Self-balancing of parallel channels by liquid viscosity

When a liquid thins on warming and parallel channels share one pressure drop, the channel that takes more heat draws more flow. The first calculation of this response given below is wrong: it evaluates the viscosity at the outlet temperature. A pressure balance exposes the fault, and the mended derivation uses the mean liquid temperature.

1. Premises and model cooler

Identical straight channels of round bore D and length L join an inlet plenum to an outlet plenum. The pressure difference Δp between the plenums and the inlet temperature T_in are held fixed. A channel carries a volume flow Q and receives a power W, spread uniformly along its length. Three further premises set the range of validity.

• The flow is steady, single-phase, laminar and fully developed, and all of Δp is spent on wall friction in the channel.

• The density ρ and specific heat c are constant. Axial conduction, heat exchange between channels and frictional heating are left out.

• The viscosity is μ = μ_in exp[−b(T − T_in)], with constant b > 0. Here T is the bulk (flow-weighted) temperature at a distance z from the inlet, and μ is taken as uniform over each cross-section.

The energy balance gives a temperature that rises linearly along the channel:

T(z) − T_in = 2θ z/L,   θ = W/(2ρcQ).   (1)

Thus θ is the rise averaged over the length, and the outlet rise is ΔT = 2θ. The Hagen–Poiseuille law gives the local pressure gradient:

−dp/dz = 128 μ Q/(πD⁴).   (2)

An unheated channel has μ = μ_in throughout and carries

Q₀ = πD⁴ Δp/(128 μ_in L).   (3)

If a heated channel is described by one effective viscosity μ_eff, the same pressure drop drives the flow

Q = Q₀ μ_in/μ_eff.   (4)

Define the dimensionless mean rise x = bθ and the dimensionless power s = bW/(2ρcQ₀). The definition of θ then reads

x Q/Q₀ = s.   (5)

The quantity sought is the flow sensitivity S = d ln Q/d ln W at fixed Δp and T_in. It describes one channel whose power is changed, and equally two channels of the same cooler whose powers differ slightly. Below, Λ denotes the principal branch of the Lambert function, so that y = Λ(a) solves y exp(y) = a for a > 0.

The example is a model of a die-stack cooler filled with a fluorinated dielectric liquid. The liquid has the assumed parameters ρ = 1700 kg/m³, c = 1100 J/(kg K), μ_in = 0.0015 Pa s and b = 0.02 K⁻¹. The channels have an assumed bore of 0.1 mm and an assumed length of 10 mm. All numerical results belong to this model.

The plenums are held 50 kPa apart, so that Q₀ = 8.18 mm³/s. A background channel receives 0.3 watt and a channel under a hot block receives 0.8 watt, which gives s = 0.196 and s = 0.523. If the flow stayed at Q₀, the outlet rise of the hot channel would be 52.3 K.

2. The attempt (wrong)

The liquid passing through the channel warms by

ΔT = W/(ρcQ) = 2θ.   (A1)

The attempt puts this rise into the viscosity law:

μ_eff = μ_in exp(−bΔT) = μ_in exp(−2x).   (A2, wrong)

Equation (4) then gives

Q = Q₀ exp(2x).   (A3, wrong)

Taking logarithms and differentiating gives d ln Q = 2x d ln θ. Since d ln θ = d ln W − d ln Q by (1), it follows that

d ln Q/d ln W = 2bθ/(1 + 2bθ),   d ln θ/d ln W = 1/(1 + 2bθ).   (A4, wrong)

Inserting (A3) into (5) gives x exp(2x) = s, so the operating point is

x = Λ(2s)/2.   (A5, wrong)

For the hot channel the attempt predicts a flow of 14.7 mm³/s, an outlet rise of 29.2 K and a flow sensitivity of 0.368. All three values are wrong.

They nevertheless pass three simple checks. The product ρcQΔT equals the applied power, the flow returns to Q₀ as the power goes to zero, and the sensitivity lies between 0 and 1. None of these checks tests whether the available pressure can drive the predicted flow.

3. The symptom: the pressure drop does not close

Any proposed pair of Q and x fixes the temperature profile (1), and with it the viscosity at every point. Integrating (2) from inlet to outlet therefore gives the pressure drop Δp_need that the proposal requires. With u = z/L running from 0 to 1, and with (3),

Δp_need/Δp = (Q/Q₀) ∫₀¹ exp(−2xu) du = (Q/Q₀) [1 − exp(−2x)]/(2x).   (6)

A consistent solution makes this ratio equal to 1. The flow (A3) gives instead

Δp_need/Δp = [exp(2x) − 1]/(2x) = 1 + x + (2/3)x² + …   (7)

Every term of the series is positive, so at any positive power the attempt needs more pressure than the plenums supply.

In the model cooler the hot channel would need 67.9 kPa and the background channel 58.1 kPa, while both have 50 kPa across them. Two channels joined to the same plenums would need different pressure drops, which contradicts the premise of the calculation.

The order of the mismatch shows how serious it is. At small x the attempt claims a fractional flow gain of 2x, and (7) shows a fractional pressure shortfall of x. The defect is of the same order as the effect being calculated: to first order, half of the claimed gain has no pressure to drive it.

4. The faulty line

Line (A1) is the correct outlet rise, and lines (A3) to (A5) follow correctly from (A2). The fault is in (A2).

The successive lengths of a channel carry the same flow, and their pressure drops add. By (2), the effective viscosity is therefore the average of μ over the length. Line (A2) replaces this average by the outlet value, which is the lowest viscosity anywhere in the channel. It treats the liquid as though it had received all its heat at the entrance.

The pressure balance also selects the temperature that should be used. Suppose that the viscosity is evaluated at a fraction f of the outlet rise, so that Q = Q₀ exp(2fx). Equation (6) becomes

Δp_need/Δp = exp(2fx) [1 − exp(−2x)]/(2x) = 1 + (2f − 1)x + O(x²).   (8)

The outlet choice f = 1 leaves a first-order mismatch of +x, and the inlet choice f = 0 leaves −x. The first-order term vanishes for f = 1/2, which is the mean rise θ.

5. The mended derivation

Evaluate the viscosity at the mean liquid temperature T_in + θ. Then

μ_eff = μ_in exp(−bθ),   Q = Q₀ exp(bθ).   (9)

At fixed Δp and T_in the reference flow Q₀ is constant, so

d ln Q = b dθ = bθ d ln θ.

The energy balance (1) gives, as before,

d ln θ = d ln W − d ln Q.

Eliminating d ln θ leaves (1 + bθ) d ln Q = bθ d ln W. The flow and the coolant rise therefore respond to power as

d ln Q/d ln W = bθ/(1 + bθ),   (10)

d ln θ/d ln W = 1/(1 + bθ).   (11)

The outlet rise is 2θ, so its logarithmic derivative is also given by (11). Written in terms of the outlet rise, the flow sensitivity is bΔT/(2 + bΔT).

The two sensitivities add up to 1, because the product Qθ is proportional to W. For small bθ, a small fractional increase of power is shared between extra flow and extra temperature rise in the ratio bθ to 1. Since (11) is positive at every finite θ, the balancing is partial: the channel with more power remains the hotter one.

The θ in (10) and (11) is the rise at the actual flow. Inserting (9) into (5) gives x exp(x) = s, and hence

bθ = Λ(s),   Q/Q₀ = s/Λ(s).   (12)

For the hot channel bθ = 0.364, the flow is 11.8 mm³/s and the outlet rise is 36.4 K. To first order, each 1 % of extra power brings 0.267 % more flow and 0.733 % more rise. The Reynolds number 4ρQ/(πDμ) is greatest at the outlet of this channel, where it is 351, below an assumed laminar limit of 2000.

The mended flow must face the same pressure balance. Putting (9) into (6) gives

Δp_need/Δp = sinh(x)/x = 1 + x²/6 + …   (13)

The first-order mismatch has gone. For the hot channel the remaining excess is 2.2 %, against 36 % for the attempt.

The effect of this remainder can be found by keeping the length-averaged viscosity, that is, by setting (6) equal to 1. Together with (5) this gives

Q/Q₀ = 2x/[1 − exp(−2x)],   2x²/[1 − exp(−2x)] = s.   (14)

Define g = d ln Q/d ln θ along the first of these relations. The elimination that led to (10) then gives

S = g/(1 + g),   g = 1 − 2x/[exp(2x) − 1] = x − x²/3 + …   (15)

At small x, g tends to x, in agreement with (10), whereas the attempt has 2x in its place.

6. The size of the error

Comparing (A3) with (9) shows that the slip is equivalent to doubling the viscosity coefficient b. At a given θ, the wrong flow sensitivity (A4) exceeds (10) by the factor

2(1 + bθ)/(1 + 2bθ).   (16)

This factor tends to 2 at low power and is 1.58 at the mended operating point of the hot channel.

At given power and pressure drop, the attempt also misplaces the operating point. Its equation x exp(2x) = s has a smaller root than x exp(x) = s for every s > 0, so it underestimates the coolant temperature. The three treatments give the following values for the hot channel.

Viscosity used | Flow (mm³/s) | Outlet rise (K) | S | Δp_need (kPa)
Outlet value, wrong (A2) | 14.7 | 29.2 | 0.368 | 67.9
Value at mean temperature (9) | 11.8 | 36.4 | 0.267 | 51.1
Length average (14) | 11.6 | 37.0 | 0.245 | 50

Relative to the mended result, the attempt overstates the flow by 25 % and the flow sensitivity by 38 %. It understates the outlet rise by 7.2 K, or 20 %. Measured against the length-averaged solution, the outlet rise is low by 0.61 K with the mean temperature and by 7.8 K with the outlet temperature. The first of these deviations is less than a tenth of the second.

The attempt also makes the two outlet temperatures look closer than they are. The hot channel takes 2.67 times the background power. By (12) it draws 1.22 times the background flow, and the two outlets differ by 19.7 K. The attempt gives a flow ratio of 1.34 and an outlet difference of 14.5 K.

Finally, let the design limit the outlet rise to ΔT_max = 35 K. The attempt passes the hot channel, while both (12) and (14) place it above the limit. From (1) and (9), the permitted channel power is

W_max = ρcQ₀ ΔT_max exp(bΔT_max/2).   (17)

The attempt has exp(bΔT_max) in place of the last factor, so it overstates the permitted power by the factor exp(bΔT_max/2) = 1.42. It allows 1.08 watt per channel where (17) allows 0.760 watt. By (12), a channel loaded to the wrong allowance has an outlet rise of 45.0 K, which is 10.0 K above the limit.

The attempt's curve of outlet rise against channel power falls ever further below the length-averaged solution (14) as the power grows, while the mean-temperature curve (12) stays close to it. All three curves are for the model cooler at fixed T_in and Δp = 50 kPa. The mean-temperature curve reaches the limit of 35 K at 0.760 watt and the attempt only at 1.08 watt, so between the two vertical lines the attempt passes channels that are too hot.

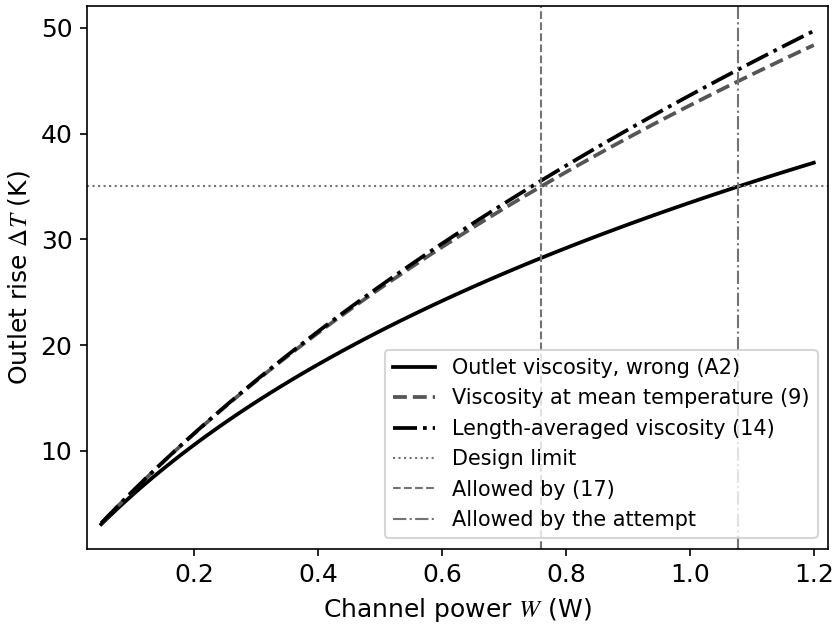

